Lecturer: A receiving line array of identical isotropic elements with equal gains has phase shifters set for f₀ = 10 GHz and θ₀ = 40° from broadside. Its band, centred on f₀, is 4 GHz wide. Let the squint δ be the beam angle minus θ₀, taken at the upper band edge. How does δ respond if we change, one at a time:
(a) the set angle to 20°,
(b) the bandwidth to 2 GHz,
(c) the edge, from upper to lower,
(d) the phase shifters to true time delays?

Student: A shorter wavelength means more phase per millimetre. Shouldn't the beam swing outwards at the upper edge?

Lecturer: Inwards. With element spacing d, a plane wave from θ reaches element n early by n d sin θ/c, a phase lead of 2πf n d sin θ/c. The shifter adds a fixed lag, 2πf₀ n d sin θ₀/c. They cancel for every n when

f sin θ = f₀ sin θ₀.

Raise f, and sin θ must fall. So δ is negative.

Student: Phases may also agree up to whole turns.

Lecturer: That needs f sin θ = f₀ sin θ₀ + m c/d with a nonzero integer m. For an assumed d = 12 mm, c/d is 25.0 GHz, more than twice the top frequency of 12 GHz. The right side then exceeds f in magnitude, so no second beam exists.

Now put x = (f − f₀)/f₀. Then θ = arcsin[sin θ₀/(1 + x)], and to first order in x

δ ≈ −x tan θ₀ (in radians).

At the upper edge this gives −9.62°; the full formula gives −7.61°. That is our baseline.

Student: For (a), half the angle, half the squint?

Lecturer: Less than half. The tangent is convex and starts from zero, so halving θ₀ more than halves the first-order squint. The sign stays negative. Calculation: δ = −3.44°.

Student: Then (b) must be exactly half, since x is halved.

Lecturer: To first order, yes. But 1/(1 + x) is convex, and arcsin is increasing and convex between 0 and 1, so θ(x) is convex. Its fall is steepest at the start, and half the x keeps more than half the squint. Calculation: δ = −4.24°.

Student: And (c) merely flips the sign?

Lecturer: It flips the sign, and the same convexity makes the outward swing larger than the inward one. Calculation: δ = +13.5°.

Student: In (d), a delay also gives a phase. Why should it behave differently?

Lecturer: Because its phase grows with f. A delay tₙ = n d sin θ₀/c gives the lag 2πf n d sin θ₀/c. Now f cancels from the condition, leaving sin θ = sin θ₀. The squint is zero at every frequency in the band, so the beam moves outwards by 7.61° from the baseline.

The phase-shifter curve for θ₀ = 40° lies above its first-order line on both sides of f₀, so the beam swings further outwards at the lower edge than inwards at the upper. Plotted is the beam angle minus θ₀ across the 4 GHz band, with f₀ fixed at 10 GHz. The curve for θ₀ = 20° is flatter, and true time delays stay at zero.

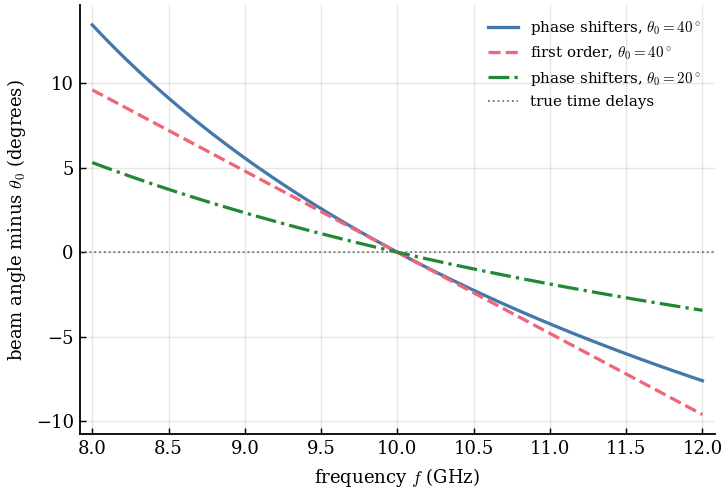

Student: How would a photonic chip supply that?

Lecturer: Put each signal on light as intensity modulation and send it through a waveguide. If the group index n_g is constant, an extra length L delays the modulation by n_g L/c at every f. Equating this to tₙ gives L = n d sin θ₀/n_g. For an assumed n_g = 4, that is 1.93 mm more waveguide per element.